Problem

A rigid gold-coated plate, 100 µm square, hangs on a linear spring of stiffness k = 1 N/m above a fixed electrode. With the spring relaxed the gap is g = 500 nm. Assume parallel ideal-metal surfaces in vacuum at zero temperature, no edge fields, no contact potential, and a voltage V raised quasi-statically. Find the pull-in voltage without the Casimir force, and its lowering to first order in that force. The results belong to this model, not to real gold.

Solution, in margin comments

On the forces. At gap z the spring pulls the plate back with k(g − z). The capacitance ε₀S/z, with area S = 1.00 × 10⁻⁸ m², gives the attraction ε₀SV²/(2z²). Casimir's law for ideal metals adds the attraction C/z⁴, where

C = π²ħcS/240 = 1.30 × 10⁻³⁵ N m⁴.

On the scaling. Put u = z/g, λ = ε₀SV²/(2kg³) and μ = C/(kg⁵) = 4.16 × 10⁻⁴. The net opening force, divided by kg, is

f = 1 − u − λ/u² − μ/u⁴ = [Λ(u) − λ]/u², with Λ(u) = u²(1 − u) − μ/u².

Why pull-in is a maximum. Equilibrium requires λ = Λ(u). There df/du = Λ′/u², so stability requires Λ′ < 0. Now

Λ′ = (2/u³)[μ − u⁴(3u − 2)/2].

The term u⁴(3u − 2)/2 is negative below u = 2/3 and rises from zero above it, so Λ has a single maximum. Raising V drives the plate along the stable branch to this maximum, beyond which no equilibrium exists. Its position uₚ and height λₚ obey

μ = uₚ⁴(3uₚ − 2)/2, λₚ = uₚ²(4 − 5uₚ)/2. (1)

Without the Casimir force. For μ = 0, uₚ = 2/3 and λₚ = 4/27, so

V₀ = √[8kg³/(27ε₀S)] = 0.6468 V.

Why the shift of uₚ drops out. The maximum moves with μ, but Λ′ = 0 there, so its height changes through the explicit μ alone: dλₚ/dμ = −1/uₚ², which is −9/4 at μ = 0. To first order,

λₚ = 4/27 − 9μ/4 = (4/27)(1 − 243μ/16).

Where the 32 comes from. The voltage goes as √λ, which halves the relative change. The pull-in voltage Vₚ therefore falls by the fraction

(V₀ − Vₚ)/V₀ = 243C/(32kg⁵) = 0.316 %,

that is, by 2.043 mV, to 0.6447 V.

The same result in forces. At z = 2g/3 the spring supplies kg/3 = 167 nN. The Casimir force, 81C/(16g⁴) = 1.05 nN, balances 0.632 % of it, and the fractional lowering is half this share.

What "weak" means. By (1), λₚ reaches zero at uₚ = 4/5, where μ = 4⁴/5⁵ = 0.0819; for larger μ the plate collapses without voltage. With this plate and spring that happens for g below 174 nm. The expansion takes μ ≪ 4⁴/5⁵, and here μ is 0.508 % of that value. Solving (1) numerically gives uₚ = 0.6681 and a lowering of 2.042 mV, which the first-order result exceeds by 0.051 %.

The first-order lowering is compared with the full solution of (1) in the figure, both as fractions of V₀ against the gap g, for the same plate and k = 1 N/m. The two follow the g⁻⁵ law together and part only near the collapse gap of 174 nm. There the full lowering rises to the whole of V₀, while the first-order formula gives only 62 %.

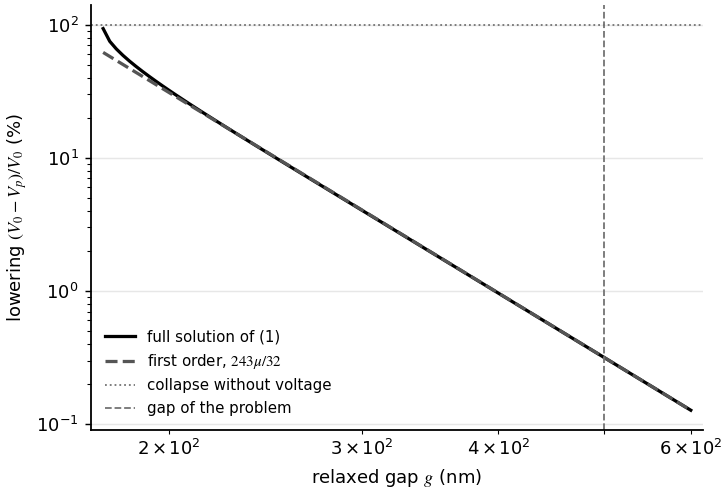

Which gap is meant. At V = 0 the Casimir force already narrows the gap to g(1 − μ), to first order, a displacement of 0.208 nm. Since V₀ ∝ g^(3/2), inserting this resting gap for g would reduce the reference voltage by the fraction 3μ/2 and turn the coefficient 243/32 into 195/32. The coefficient 243/32 refers to the gap with the spring relaxed.